# How does a reciprocating spatial ALD reactor respond to a change?

A ZnO film is grown by spatial atomic layer deposition on a glass coupon of length 50 mm. The coupon moves back and forth beneath a fixed gas head, and its stage reverses at an acceleration of 1 m/s². Four changes are considered, each made alone from this starting point:

1. The coupon is lengthened to 70 mm.
2. The saturation time is halved.
3. The saturation time is doubled.
4. The acceleration is raised to 4 m/s².

**Question:** If the speed is re-optimised after each change, does the shortest pass become longer or shorter, and by how much?

## Model and conventions

The head has an assumed length of 30 mm. Its zones are arranged symmetrically: coreactant, purge, zinc precursor, purge, coreactant. A pass in either direction therefore delivers one full cycle. The purge zones are taken to keep the reactants apart at every speed used here.

The coupon crosses the head at constant speed $U$. From first entry to complete exit it travels

$$s=\ell_\text{coupon}+\ell_\text{head},$$

which is 80 mm at the start. It then reverses clear of the head. Changing the velocity from $+U$ to $-U$ at constant acceleration of magnitude $a$ takes $2U/a$. One pass, counted as one crossing plus one reversal, lasts

$$T(U)=\frac{s}{U}+\frac{2U}{a}.$$

Each point of the coupon spends a time $L/U$ under a reactant zone of length $L$. Saturation requires this time to be at least $t_\text{sat}$, so

$$U\le U_\text{sat}=\frac{L}{t_\text{sat}}.$$

All reactant zones have the same assumed length, $L$ = 5 mm, and the same assumed saturation time, $t_\text{sat}$ = 20 ms.

## The optimum speed

Completing the square gives

$$T(U)=2\sqrt{\frac{2s}{a}}+\frac{2}{aU}\left(U-\sqrt{\frac{as}{2}}\right)^2 .$$

The second term is never negative and vanishes at

$$U^*=\sqrt{\frac{as}{2}},\qquad T^*=2\sqrt{\frac{2s}{a}} .$$

At this speed, crossing and reversal take equal times. Below it, the slope $dT/dU=2/a-s/U^2$ is negative, so a slower stage gives a longer pass. The best permitted speed is therefore the smaller of $U^*$ and $U_\text{sat}$.

At the start, $U^*$ = 0.200 m/s and $U_\text{sat}$ = 0.250 m/s. Saturation permits the optimum, and the pass lasts 0.800 s.

## Change 1: a longer coupon

**Reasoning.** A longer crossing favours a higher speed, because each reversal now serves more travel. The pass becomes longer. Two effects keep the increase small: the head length is unchanged, and $T^*$ grows as $\sqrt{s}$. Since $\sqrt{1+x}<1+x/2$ for $x>0$, the relative increase in $T^*$ is less than half that in $s$.

**Calculation.** The travel becomes 100 mm, an increase of 25%. The optimum speed rises to 0.224 m/s, still below $U_\text{sat}$. The pass lasts 0.894 s, an increase of 11.8%.

## Change 2: faster saturation

**Reasoning.** The starting speed is set by the mechanics, since $U^*<U_\text{sat}$. Raising a limit that is not reached changes neither the speed nor the duration.

**Calculation.** With $t_\text{sat}$ = 10 ms, the limit rises to 0.500 m/s. The best speed remains 0.200 m/s and the pass remains 0.800 s.

## Change 3: slower saturation

**Reasoning.** The limit halves and falls below $U^*$, so the stage must slow down and the pass becomes longer. The crossing takes more time, but the reversal takes less. With $u=U_\text{sat}/U^*$, the two effects combine to

$$\frac{T}{T^*}=\frac12\left(u+\frac1u\right),$$

which is smaller than the crossing-time factor $1/u$ when $u<1$.

**Calculation.** With $t_\text{sat}$ = 40 ms, the speed is 0.125 m/s. Crossing takes 0.640 s and reversal 0.250 s. The total is 0.890 s, an increase of 11.2%.

## Change 4: stronger acceleration

**Reasoning.** Reversals become cheaper, so the pass shortens. By $T^*\propto a^{-1/2}$, a fourfold acceleration would halve it, but this requires twice the speed. Saturation forbids that speed, so the gain is smaller than a factor of 2.

**Calculation.** The mechanical optimum is 0.400 m/s, but the limit remains 0.250 m/s. At the limit,

$$T=\frac{s}{U_\text{sat}}+\frac{2U_\text{sat}}{a},$$

which gives 0.445 s, a decrease of 44.4%.

## Comparison

| Case | Best speed (m/s) | Pass duration (s) |
|---|---:|---:|
| Start | 0.200 | 0.800 |
| Longer coupon | 0.224 | 0.894 |
| Faster saturation | 0.200 | 0.800 |
| Slower saturation | 0.125 | 0.890 |
| Stronger acceleration | 0.250 | 0.445 |

These durations belong to the model reactor with its assumed head and saturation time. After change 4, faster saturation does help: reducing $t_\text{sat}$ to 12.5 ms permits the new mechanical optimum and shortens the pass to 0.400 s, half its starting value.

Choosing the smaller of $U^*$ and $U_\text{sat}$ can be read from the pass duration $T(U)$, plotted for the starting point (coupon 50 mm, acceleration 1 m/s²), the longer coupon (70 mm) and the stronger acceleration (4 m/s²), all with a head of 30 mm. Vertical lines mark $U_\text{sat}$ for a zone length of 5 mm and saturation times of 40, 20 and 10 ms, from left to right; only speeds up to the relevant line are permitted. The starting limit lies above the optimum speeds for the start and the longer coupon but below that for the stronger acceleration, while slower saturation puts the limit below the starting optimum.

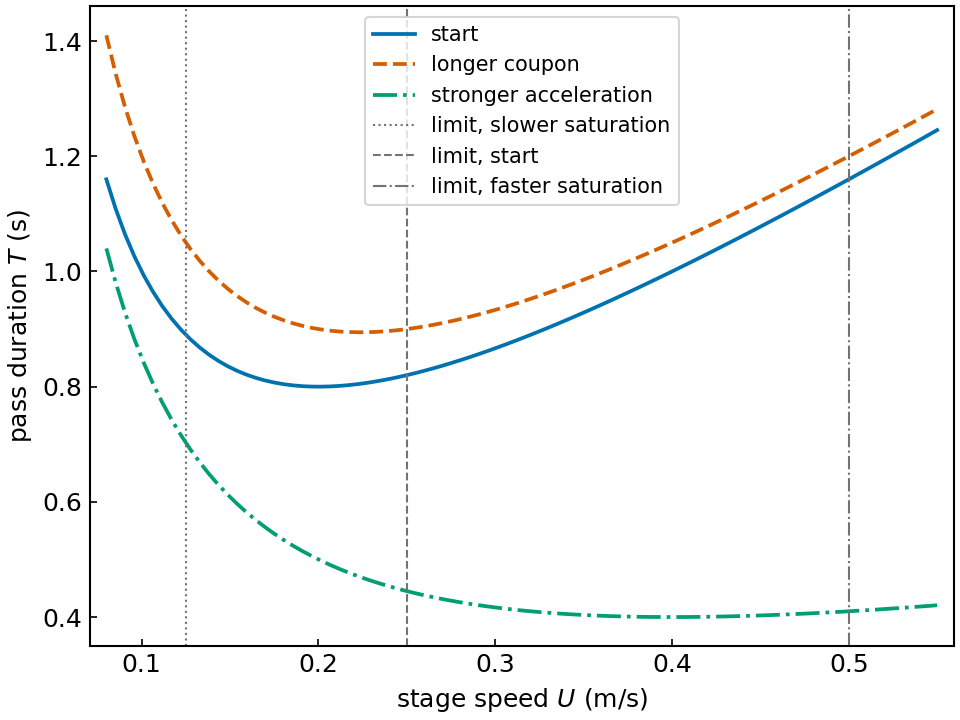

